# Polar tensor sum rules and the GAPT charge

## Premises and conventions

I consider an isolated molecule with $N$ nuclei of charge $eZ_A$ at positions $\mathbf R_A$ and with $N_e$ electrons, where $e>0$ is the elementary charge. I use SI units and the Born–Oppenheimer approximation with the Coulomb Hamiltonian. I assume that the electronic state is bound, nondegenerate and differentiable in the nuclear positions near the geometry of interest. With the electron number density $n(\mathbf r)$, the total charge and the dipole moment are

$$Q=e\sum_A Z_A-eN_e,\qquad \boldsymbol\mu=e\sum_A Z_A\mathbf R_A-e\int \mathbf r\,n(\mathbf r)\,d^3r. \tag{1}$$

With this sign, the dipole of a pair of opposite charges points from the negative to the positive one. I define the atomic polar tensor of nucleus $A$ and its generalized atomic polar tensor (GAPT) charge by

$$(\mathsf P_A)_{ij}=\frac{\partial\mu_i}{\partial R_{Aj}},\qquad q_A=\frac13\operatorname{tr}\mathsf P_A. \tag{2}$$

The row index belongs to the dipole and the column index to the displacement. The other nuclei stay fixed during the differentiation, while the electrons follow the geometry. To first order, a set of nuclear displacements changes the dipole by

$$\delta\boldsymbol\mu=\sum_A\mathsf P_A\,\delta\mathbf R_A. \tag{3}$$

Vectors are columns, $\mathsf 1$ is the unit tensor, and a superscript $T$ marks the transpose.

## Problem 1. Translation

*Find the sum of the polar tensors and the sum of the GAPT charges. Decide whether either depends on the origin.*

**Solution.** I move all nuclei by the same vector $\mathbf a$. The Hamiltonian depends on the differences of particle positions, so the density moves rigidly and becomes $n(\mathbf r-\mathbf a)$. Substituting $\mathbf r'=\mathbf r-\mathbf a$ in (1), I find that the nuclear term gains $e\sum_AZ_A\,\mathbf a$ and the electronic term gains $-eN_e\mathbf a$. Hence

$$\boldsymbol\mu(\{\mathbf R_A+\mathbf a\})=\boldsymbol\mu(\{\mathbf R_A\})+Q\,\mathbf a. \tag{4}$$

By (3), the first-order change is also $\sum_A\mathsf P_A\mathbf a$. The two expressions agree for every $\mathbf a$, which gives the translational sum rule and, through its trace, the sum of the charges:

$$\sum_A\mathsf P_A=Q\,\mathsf 1,\qquad \sum_A q_A=Q. \tag{5}$$

Moving the origin by $-\mathbf a$ has the same effect on the coordinates as moving the molecule by $\mathbf a$. It adds the constant $Q\mathbf a$ to the dipole, and this constant drops out of the derivatives. Each $\mathsf P_A$ and each $q_A$ is therefore independent of the origin, even for an ion, whose dipole depends on it.

## Problem 2. Rotation

*Derive the rule that a rigid rotation imposes on the polar tensors. Then solve it for the dipole.*

**Solution.** I apply an orthogonal matrix $\mathsf U$ to all positions. Distances are preserved, so the density of the nondegenerate state becomes $n(\mathsf U^T\mathbf r)$. Changing the integration variable in (1) gives

$$\boldsymbol\mu(\{\mathsf U\mathbf R_A\})=\mathsf U\,\boldsymbol\mu(\{\mathbf R_A\}). \tag{6}$$

This holds for reflections and the inversion as well as for proper rotations. For a small rotation vector $\boldsymbol\theta$, the displacements are $\delta\mathbf R_A=\boldsymbol\theta\times\mathbf R_A$, and (6) says that $\delta\boldsymbol\mu=\boldsymbol\theta\times\boldsymbol\mu$. Inserting both into (3), I get

$$\sum_A\mathsf P_A(\boldsymbol\theta\times\mathbf R_A)=\boldsymbol\theta\times\boldsymbol\mu. \tag{7}$$

To remove $\boldsymbol\theta$, I introduce the antisymmetric matrix $[\mathbf v]_\times$ defined by $[\mathbf v]_\times\mathbf w=\mathbf v\times\mathbf w$. Reversing the cross products changes the sign on both sides of (7), so the rotational sum rule reads

$$\sum_A\mathsf P_A\,[\mathbf R_A]_\times=[\boldsymbol\mu]_\times. \tag{8}$$

If I add $\mathbf a$ to every position, the left side gains $Q[\mathbf a]_\times$ by (5), and the right side gains the same by (4). The rule thus holds for any origin.

To isolate $\boldsymbol\mu$, I set $\boldsymbol\theta$ in (7) equal to a Cartesian unit vector $\mathbf e_k$, take the cross product with $\mathbf e_k$ from the left, and sum over $k$. The right side becomes

$$\sum_k\mathbf e_k\times(\mathbf e_k\times\boldsymbol\mu)=\boldsymbol\mu-3\boldsymbol\mu=-2\boldsymbol\mu.$$

On the left, with the Levi-Civita symbol and summation over repeated indices, each atom contributes the component

$$\epsilon_{ikj}\,P_{jl}\,\epsilon_{lkm}R_m=P_{ji}R_j-P_{jj}R_i.$$

I split each tensor as $\mathsf P_A=q_A\mathsf 1+\mathsf T_A$, with $\mathsf T_A$ traceless, and obtain

$$\boldsymbol\mu=\frac12\sum_A\left(3q_A\mathsf 1-\mathsf P_A^T\right)\mathbf R_A=\sum_Aq_A\mathbf R_A-\frac12\sum_A\mathsf T_A^T\mathbf R_A. \tag{9}$$

The full tensors and the geometry therefore determine the dipole. Point charges $q_A$ placed on the nuclei reproduce it when the last sum in (9) vanishes, and they miss it otherwise.

## Problem 3. The trace as an atomic charge

*Show that $q_A$ is unchanged by a rotation of the molecule. Relate it to the charges of a real-space partition of the density.*

**Solution.** I differentiate (6) with respect to $\mathbf R_A$. With $\mathsf P_A'$ the tensor at the transformed geometry, the chain rule gives $\mathsf P_A'\mathsf U=\mathsf U\mathsf P_A$, or

$$\mathsf P_A'=\mathsf U\,\mathsf P_A\,\mathsf U^T. \tag{10}$$

The cyclic property of the trace and $\mathsf U^T\mathsf U=\mathsf 1$ then give $q_A'=q_A$.

Next I divide space into nonoverlapping regions $\Omega_B$, one for each nucleus, which fill space and vary smoothly with the geometry. Each region has a charge and a dipole about its own nucleus:

$$\eta_B=eZ_B-e\int_{\Omega_B}n\,d^3r,\qquad \mathbf d_B=-e\int_{\Omega_B}(\mathbf r-\mathbf R_B)\,n\,d^3r.$$

Writing $\mathbf r=\mathbf R_B+(\mathbf r-\mathbf R_B)$ in each region turns (1) into $\boldsymbol\mu=\sum_B(\eta_B\mathbf R_B+\mathbf d_B)$. I differentiate this sum, with $\nabla_A$ the gradient with respect to $\mathbf R_A$, and take a third of the trace:

$$q_A=\eta_A+\frac13\sum_B\mathbf R_B\cdot\nabla_A\eta_B+\frac13\sum_B\nabla_A\cdot\mathbf d_B. \tag{11}$$

The first term is the static charge of the region. I call the second the charge flux term, because it comes from the transfer of charge between regions as $A$ moves. It is independent of the origin, since $\sum_B\eta_B=Q$ implies $\sum_B\nabla_A\eta_B=0$. The third term comes from changes of the regional dipoles.

The left side of (11) was defined without any regions, so the three terms have the same sum for every such partition. For a model of fixed point charges without atomic dipoles, the derivative terms vanish, and I get $\mathsf P_A=\eta_A\mathsf 1$ and $q_A=\eta_A$.

## Problem 4. The diatomic molecule

*Find the polar tensors and the GAPT charges of a neutral diatomic molecule AB from its dipole function.*

**Solution.** I write $\mathbf R_B-\mathbf R_A=R\,\mathbf u$, with the unit vector $\mathbf u$ pointing from A to B. For $Q=0$, equation (4) makes the dipole a function of this difference. A rotation about $\mathbf u$ leaves the geometry unchanged, so by (6) the dipole lies along the bond:

$$\boldsymbol\mu=\mu(R)\,\mathbf u.$$

Here $\mu(R)$ is a signed component, positive when B is the positive end. The derivatives I need are

$$\frac{\partial R}{\partial R_{Bj}}=u_j,\qquad \frac{\partial u_i}{\partial R_{Bj}}=\frac{\delta_{ij}-u_iu_j}{R}.$$

The product rule and (5) give

$$\mathsf P_B=\frac{d\mu}{dR}\,\mathbf u\mathbf u^T+\frac{\mu}{R}\left(\mathsf 1-\mathbf u\mathbf u^T\right),\qquad \mathsf P_A=-\mathsf P_B. \tag{12}$$

The eigenvalue along the bond is $d\mu/dR$, and the two transverse eigenvalues are $\mu/R$. I can recover the latter from the rotational rule alone. With A at the origin, (7) becomes $R\,\mathsf P_B(\boldsymbol\theta\times\mathbf u)=\mu\,\boldsymbol\theta\times\mathbf u$, and $\boldsymbol\theta\times\mathbf u$ ranges over all transverse vectors.

A third of the trace of (12) is

$$q_B=-q_A=\frac13\left(\frac{d\mu}{dR}+\frac{2\mu}{R}\right). \tag{13}$$

To compare with (11), I define $\eta(R)=\mu(R)/R$, the point charge on B that reproduces the dipole together with $-\eta$ on A. With a prime for the derivative with respect to the bond length, $d\mu/dR=\eta+R\eta'$, and so

$$q_B=\eta+\frac13R\,\eta'.$$

The GAPT charges give a dipole $q_BR$ that differs from $\mu$ by $R^2\eta'/3$. This difference is the amount that the traceless term in (9) removes.

## Problem 5. From tensors to infrared intensities

*Express the integrated intensity of a fundamental through the polar tensors. Find the total for a neutral molecule without a permanent dipole.*

**Solution.** I add the following premises. The potential is harmonic about an equilibrium geometry, and the dipole is linear in the displacements. The molecules form a dilute gas and start in the vibrational ground state. I treat their orientations as fixed during absorption and isotropically distributed, and I take the light to be weak and coupled through the electric dipole.

With nuclear masses $M_A$, I introduce the mass-weighted normal coordinates $\xi_k$ by

$$\delta\mathbf R_A=\sum_k\frac{\mathbf l_{Ak}}{\sqrt{M_A}}\,\xi_k,\qquad \sum_A\mathbf l_{Ak}\cdot\mathbf l_{Ak'}=\delta_{kk'}.$$

The index $k$ runs over all $3N$ coordinates, translations and rotations included. Equation (3) gives

$$\frac{\partial\boldsymbol\mu}{\partial\xi_k}=\sum_A\frac{\mathsf P_A\mathbf l_{Ak}}{\sqrt{M_A}}. \tag{14}$$

For a vibration of angular frequency $\omega_k$, the oscillator matrix element obeys $|\langle1|\xi_k|0\rangle|^2=\hbar/2\omega_k$. The transition dipole therefore satisfies

$$|\boldsymbol\mu_{10}|^2=\frac{\hbar}{2\omega_k}\left|\frac{\partial\boldsymbol\mu}{\partial\xi_k}\right|^2.$$

In a field $E_0\cos\omega t$, Fermi's golden rule gives the absorption rate

$$W=\frac{\pi E_0^2}{2\hbar^2}\,\frac{|\boldsymbol\mu_{10}|^2}{3}\,\delta(\omega-\omega_k),$$

where the factor $1/3$ is the orientational average of the squared cosine between field and transition dipole. The cross section $\sigma$ is the absorbed power $\hbar\omega W$ divided by the energy flux $\varepsilon_0cE_0^2/2$. Integrating it over frequency, I find

$$\int\sigma\,d\omega=\frac{\pi\omega_k|\boldsymbol\mu_{10}|^2}{3\varepsilon_0c\hbar}=\frac{\pi}{6\varepsilon_0c}\left|\frac{\partial\boldsymbol\mu}{\partial\xi_k}\right|^2.$$

I define the molar intensity as Avogadro's constant $N_{\mathrm A}$ times the integral of $\sigma$ over the wavenumber $\tilde\nu=\omega/2\pi c$. This corresponds to an absorbance based on the natural logarithm. The result is

$$I_k=K\left|\frac{\partial\boldsymbol\mu}{\partial\xi_k}\right|^2,\qquad K=\frac{N_{\mathrm A}}{12\,\varepsilon_0c^2}. \tag{15}$$

The vibrational frequency has cancelled. A derivative of one elementary charge per square root of an amu gives an intensity of 974.9 km/mol.

For the total, I square (14) and sum over all $3N$ coordinates. Completeness of the orthonormal mode vectors means $\sum_k\mathbf l_{Ak}\mathbf l_{Bk}^T=\delta_{AB}\mathsf 1$, so the sum equals $\sum_A\operatorname{tr}(\mathsf P_A\mathsf P_A^T)/M_A$. By (5) the translations contribute nothing when $Q=0$, and by (7) the rotations contribute nothing when $\boldsymbol\mu=0$. Under these two conditions the whole sum belongs to the vibrations:

$$\sum_{k\ \mathrm{vib}}I_k=K\sum_A\frac{\operatorname{tr}(\mathsf P_A\mathsf P_A^T)}{M_A}. \tag{16}$$

## Problem 6. A linear symmetric triatomic

*For a neutral, linear, centrosymmetric molecule O–C–O, reduce the three polar tensors to their independent entries. Express these entries through the band intensities.*

**Solution.** I put the carbon at the origin and the oxygens at $z=\pm r$. Rotations about $z$ and reflections in planes containing $z$ leave each nucleus in place, so by (10) each tensor commutes with all these operations. This makes it diagonal, with equal $xx$ and $yy$ entries.

The inversion $\mathsf U=-\mathsf 1$ exchanges the oxygens. By (10) their tensors are equal, and by (6) the equilibrium dipole is zero. The translational rule (5) then leaves two unknowns:

$$\mathsf P_{\mathrm C}=\operatorname{diag}(p_\perp,p_\perp,p_\parallel),\qquad \mathsf P_{\mathrm O}=-\frac12\mathsf P_{\mathrm C}. \tag{17}$$

In the rotational rule (8), the oxygens have equal tensors and opposite positions, so their terms cancel for any $p_\perp$. The transverse entry, which the dipole fixed in the diatomic, remains free here and has to come from a vibration.

I take equal oxygen masses and sort the nine displacements by direction and by parity under inversion. Along $z$, the even pattern is the symmetric stretch, and the two odd patterns are the translation and the antisymmetric stretch. Along $x$, and likewise along $y$, the even pattern is a rotation, and the two odd patterns are the translation and a bend. Once the translations are removed, each vibration is alone in its class, so its shape is independent of the force constants.

In the symmetric stretch the carbon rests and the oxygens move oppositely. Their contributions to (3) cancel, and the intensity is zero.

In each odd vibration the carbon moves by $s_{\mathrm C}$ and both oxygens move by $s_{\mathrm O}$ along one axis, with $M_{\mathrm C}s_{\mathrm C}+2M_{\mathrm O}s_{\mathrm O}=0$. In terms of $w=s_{\mathrm C}-s_{\mathrm O}$, the kinetic energy is $m\dot w^2/2$, where

$$\frac1m=\frac1{M_{\mathrm C}}+\frac1{2M_{\mathrm O}}.$$

The normal coordinate is therefore $\xi=\sqrt m\,w$. With $p$ the carbon entry for that axis, (3) and (17) give

$$\delta\mu=p\,s_{\mathrm C}-2\cdot\frac p2\,s_{\mathrm O}=p\,w=\frac{p}{\sqrt m}\,\xi.$$

I write $I_a$ for the antisymmetric stretch and $I_b$ for the whole bend band, which contains both degenerate components. Equation (15) yields

$$I_a=\frac{Kp_\parallel^2}{m},\qquad I_b=\frac{2Kp_\perp^2}{m}. \tag{18}$$

As a check, inserting (17) into (16) gives $K(p_\parallel^2+2p_\perp^2)(1/M_{\mathrm C}+2/4M_{\mathrm O})$, which equals $I_a+I_b$. Solving (18) for the entries, I arrive at

$$|p_\parallel|=\sqrt{\frac{mI_a}{K}},\qquad |p_\perp|=\sqrt{\frac{mI_b}{2K}},\qquad q_{\mathrm C}=\frac{p_\parallel+2p_\perp}{3}=-2q_{\mathrm O}. \tag{19}$$

The intensities leave both signs open. Changing the carbon mass cannot settle them: the Born–Oppenheimer tensors are independent of the masses, so the change rescales both intensities in (18) through the common factor $1/m$.

## Problem 7. A bond model for the signs

*Treat each C–O bond as a neutral diatomic whose charge transfer depends on its own length. Find $p_\parallel$, $p_\perp$ and $q_{\mathrm C}$, and state conditions that fix the signs.*

**Solution.** For bond lengths $r_1$ and $r_2$, I place a point charge $-\eta(r_i)$ on oxygen $i$ and $\eta(r_1)+\eta(r_2)$ on the carbon, with no atomic dipoles. The molecular dipole is

$$\boldsymbol\mu=\sum_{i=1}^2\eta(r_i)\,(\mathbf R_{\mathrm C}-\mathbf R_{\mathrm O_i}).$$

Each term has the form treated in Problem 4, with the carbon in the role of B and the bond dipole $\mu_{\mathrm{bond}}(r)=r\,\eta(r)$. At equilibrium the two bond vectors are $\mathbf u=\pm\mathbf e_z$. The tensor (12) is even in $\mathbf u$, so the two bonds contribute equally to $\mathsf P_{\mathrm C}$ although their dipoles cancel:

$$p_\parallel=2\,\frac{d\mu_{\mathrm{bond}}}{dr}=2(\eta+r\eta'),\qquad p_\perp=\frac{2\mu_{\mathrm{bond}}}{r}=2\eta. \tag{20}$$

The carbon charge is twice the diatomic expression (13):

$$q_{\mathrm C}=2\eta+\frac23\,r\eta'=p_\perp+\frac{p_\parallel-p_\perp}{3}. \tag{21}$$

The two terms are the static charge and the charge flux term of (11). In this model the bend measures the magnitude of the static charge, and the difference between the two tensor entries measures the flux.

By (20), $p_\perp$ is positive when the carbon is the positive end of each bond, and $p_\parallel$ is positive when $\mu_{\mathrm{bond}}$ increases with bond length. For fixed charges, $\eta'=0$ makes the two entries equal, and (18) then requires $I_a/I_b=1/2$. Any other intensity ratio excludes fixed point charges.

## Problem 8. Carbon dioxide from its bend and antisymmetric stretch

*Model the process gas CO₂ by the neutral, linear, centrosymmetric molecule of Problem 6, with given masses of 12 amu for carbon and 16 amu for oxygen. Take assumed model intensities of 600 km/mol for the antisymmetric stretch and 50 km/mol for the whole bend band. Find all GAPT charges compatible with them. Then select one set by assuming the bond model of Problem 7, with a positive carbon and a bond dipole that increases with length, and find its sensitivity to the intensities.*

**Solution.** The reduced mass is $m$ = 8.73 amu. From (19) I obtain $|p_\parallel|/e$ = 2.32 and $|p_\perp|/e$ = 0.473. Neither a bond length nor a frequency enters these values.

The four choices of sign give the following charges, and each choice satisfies both sum rules and reproduces both intensities.

| Sign of $p_\parallel$ | Sign of $p_\perp$ | $q_{\mathrm C}/e$ | $q_{\mathrm O}/e$ |
|---|---|---|---|
| $+$ | $+$ | 1.09 | −0.544 |
| $+$ | $-$ | 0.457 | −0.229 |
| $-$ | $+$ | −0.457 | 0.229 |
| $-$ | $-$ | −1.09 | 0.544 |

The two assumptions about the bond dipole select the first row. By (17), the diagonal entries are then as follows.

| Atom | $P_{xx}/e=P_{yy}/e$ | $P_{zz}/e$ |
|---|---|---|
| C | 0.473 | 2.32 |
| each O | −0.237 | −1.16 |

The intensity ratio is $I_a/I_b$ = 12, larger than the value $1/2$ for fixed point charges. Inverting (20), I find $\eta/e$ = 0.237 and $r\eta'/e$ = 0.922. In (21) the static charge on the carbon is thus 0.473 $e$, and the flux term is 0.615 $e$. In this model the flux supplies more than half of the carbon's GAPT charge.

The split (21) of $q_{\mathrm C}$ into a static charge and a flux term is plotted against the stretch intensity, with $I_b$ held at 50 km/mol and both tensor entries positive. The bend alone sets the static charge, so it stays constant, while the flux term grows with $I_a$ and changes sign at $I_a=I_b/2$, the ratio for fixed point charges. The flux term overtakes the static charge at $I_a=8I_b$ = 400 km/mol, below the assumed 600 km/mol.

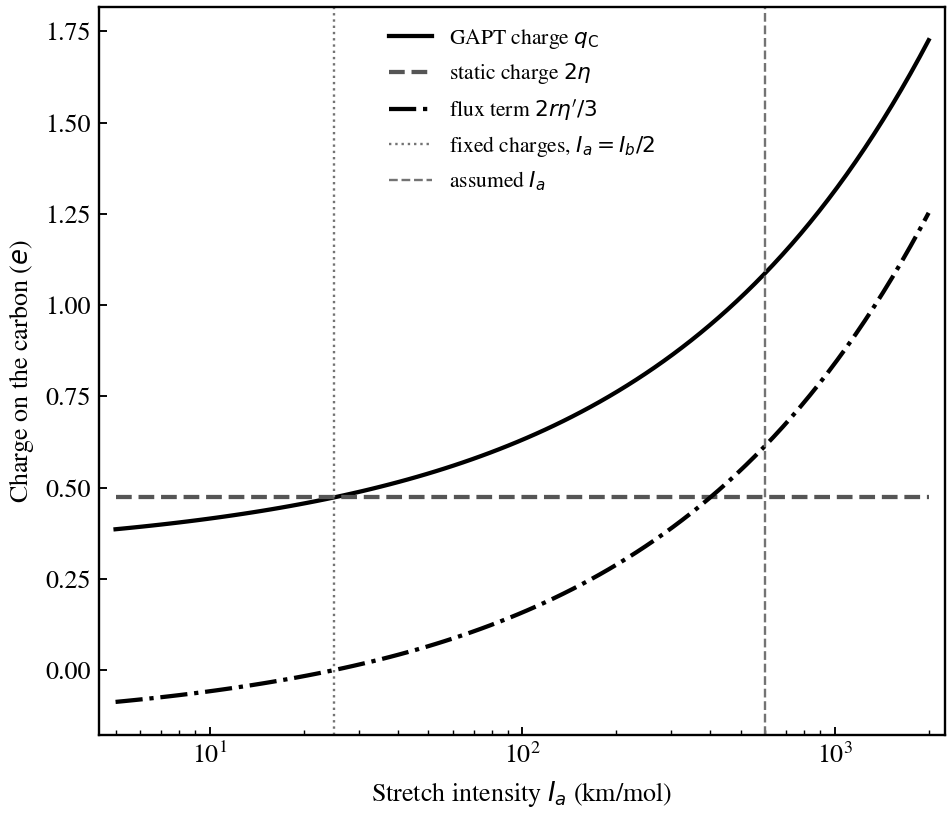

Each entry in (19) is proportional to the square root of its intensity. Small changes of the intensities at fixed signs therefore give

$$\delta q_{\mathrm C}=\frac{p_\parallel}{6}\,\frac{\delta I_a}{I_a}+\frac{p_\perp}{3}\,\frac{\delta I_b}{I_b}.$$

The two coefficients are 0.386 $e$ and 0.158 $e$, so a given relative change of the stretch intensity shifts the charge more than the same relative change of the bend intensity.

For the assumed intensities and signs, with a harmonic potential and a linear dipole, the GAPT charges of the CO₂ model are

$$q_{\mathrm C}=\frac13\sqrt{\frac mK}\left(\sqrt{I_a}+\sqrt{2I_b}\right),\qquad q_{\mathrm O}=-\frac12\,q_{\mathrm C}.$$

This gives **1.09 $e$ on the carbon and −0.544 $e$ on each oxygen**, and the three charges add to zero as (5) requires.